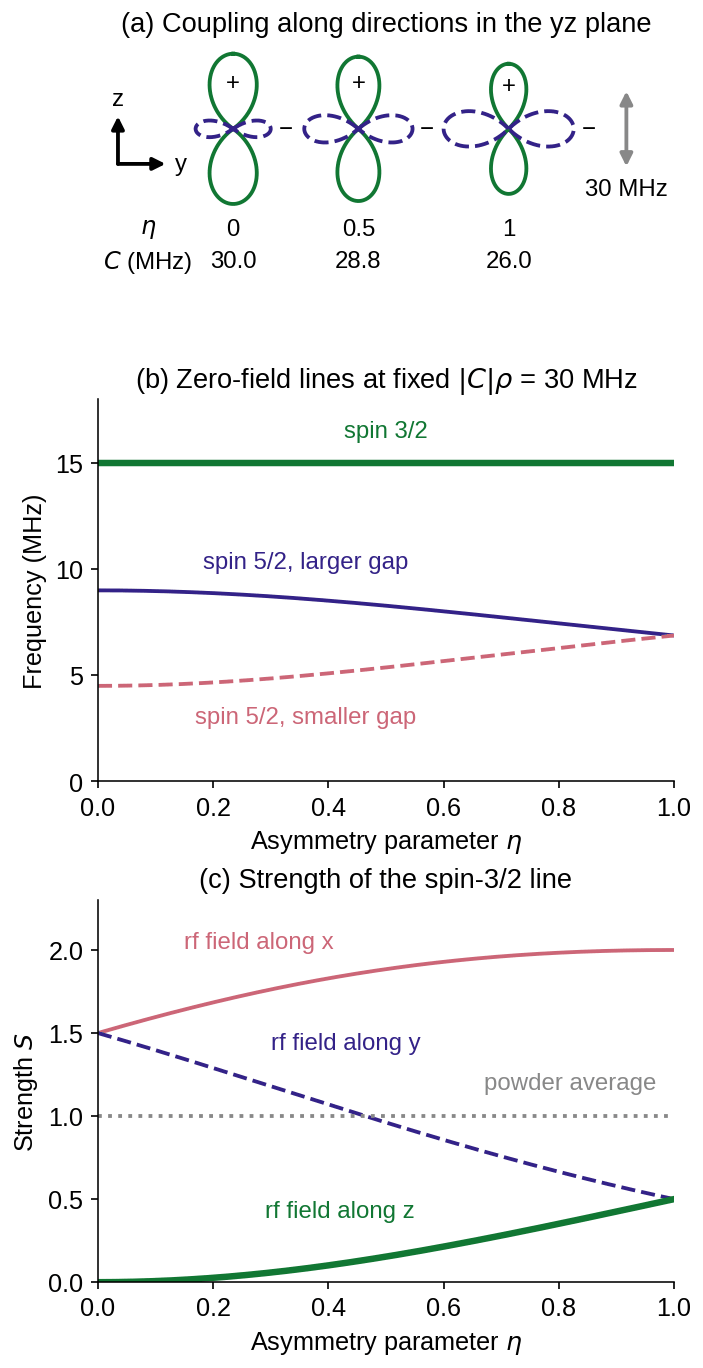

## Exercise

A nucleus with an electric quadrupole moment has energy levels even without a magnet, because the electric field gradient around it favours some spin orientations over others. The gradient has three perpendicular principal axes, labelled x, y and z in order of increasing magnitude. Two numbers describe the interaction: the coupling constant $C$, which measures the gradient along z in frequency units, and the asymmetry parameter $\eta$, which is 0 when x and y are equivalent and at most 1.

The figure is calculated from the spin Hamiltonian of an ideal, motionless nucleus in zero magnetic field. In panel (b), $\rho=\sqrt{1+\eta^2/3}$. In panel (c), $S$ is the relative absorption per nucleus from a weak radio-frequency (rf) field.

Imagine a crystal in which all chlorine-35 nuclei (spin 3/2) occupy equivalent sites with parallel principal axes. Their single line lies at 15 MHz. The directions of the axes are known, but not which is x, y or z. Call them P, Q and R. With the rf field along P, the line is twice as strong as along Q. Along R it is weakest.

1. Assign P, Q and R, and find $\eta$ and $|C|$. How far can each be trusted if the ratio of 2 is accurate to 5%?
2. A spin-5/2 nucleus at a site with the same $\eta$ would show the two lines of panel (b). What would be the ratio of their frequencies?
3. In a second crystal, $\eta$ is either 0 or 0.2, and the axes are now labelled. You may compare the line strengths for x and y, or those for z and x. Each comparison is accurate to 5% of the stronger signal. Which one decides the matter, and why does the other respond so weakly?

## Solution

**1. The strengths label the axes.** In panel (c) the curves never change order: x is on top, y in the middle and z at the bottom, with ties only at the two ends. So P is x, Q is y and R is z.

This order may look backwards, since the line is weakest when the rf field points along the *largest* gradient component. The left edge shows why. At $\eta=0$ the levels are states of definite spin projection on z. An rf field along z acts through that same projection, so it cannot carry the nucleus from one level to the other, and the green curve starts at zero.

Now look for the place where the x curve is twice as high as the y curve:

| $\eta$ | $S_x$ | $S_y$ | $S_x/S_y$ |
|---|---|---|---|
| 0.4 | 1.83 | 1.07 | 1.71 |
| 0.5 | 1.88 | 0.96 | 1.96 |
| 0.6 | 1.93 | 0.86 | 2.24 |

The answer is $\eta\approx0.5$. It is the only one, because the x curve rises and the y curve falls all the way across. The site resembles the middle drawing in panel (a), with $|C|\approx28.8$ MHz. The sign of $C$ remains unknown: reversing it exchanges the upper and lower levels but leaves the line and its strengths unchanged.

There is a check in the third direction. The green curve is at about 0.15 here, so the signal along R should be about $0.15/1.88\approx8\%$ of that along P.

A 5% error allows ratios from 1.9 to 2.1. Interpolating in the table gives $\eta$ from about 0.48 to 0.55. With $|C|=30\ \text{MHz}/\rho$, the coupling then lies between 28.9 and 28.6 MHz. The asymmetry is uncertain by some 15% from end to end, the coupling by only about 1%.

**2. Two lines carry the shape in their positions.** At $\eta=0.5$ the spin-5/2 curves in panel (b) lie near 8.3 and 5.4 MHz, a ratio of about 1.5. The panel is drawn for one fixed $|C|\rho$, but a different coupling would multiply both frequencies by the same factor, so the ratio depends on $\eta$ alone. The spin-3/2 line offers no such ratio. Its flat green trace means that even a perfect frequency measurement would leave $\eta$ open.

**3. Compare x with y.** At $\eta=0$ the two strengths are equal. At $\eta=0.2$ they are about 1.68 and 1.29, a ratio of 1.30, which is well outside a 5% error. Along z the strength has only grown from 0 to about 0.03, or 2% of the x signal, and is lost in the error.

The difference lies in how the curves leave the left edge. The x and y curves separate at once, with opposite slopes, while the z curve starts flat. Exchanging the names x and y changes the sign of $\eta$. It must also exchange $S_x$ and $S_y$, so these may change in proportion to $\eta$, in opposite directions. But it leaves $S_z$ untouched, so $S_z$ can depend only on even powers of $\eta$. The same argument explains why both spin-5/2 curves in panel (b) start flat.

A more sensitive receiver would not be enough to rescue the z measurement. At $\eta=0$, an rf field tilted from z by an angle $\delta$ gives $S=1.5\sin^2\delta$. This reaches 0.03 at $\delta\approx8^\circ$, so a badly aligned coil can make an axially symmetric site look like one with $\eta=0.2$.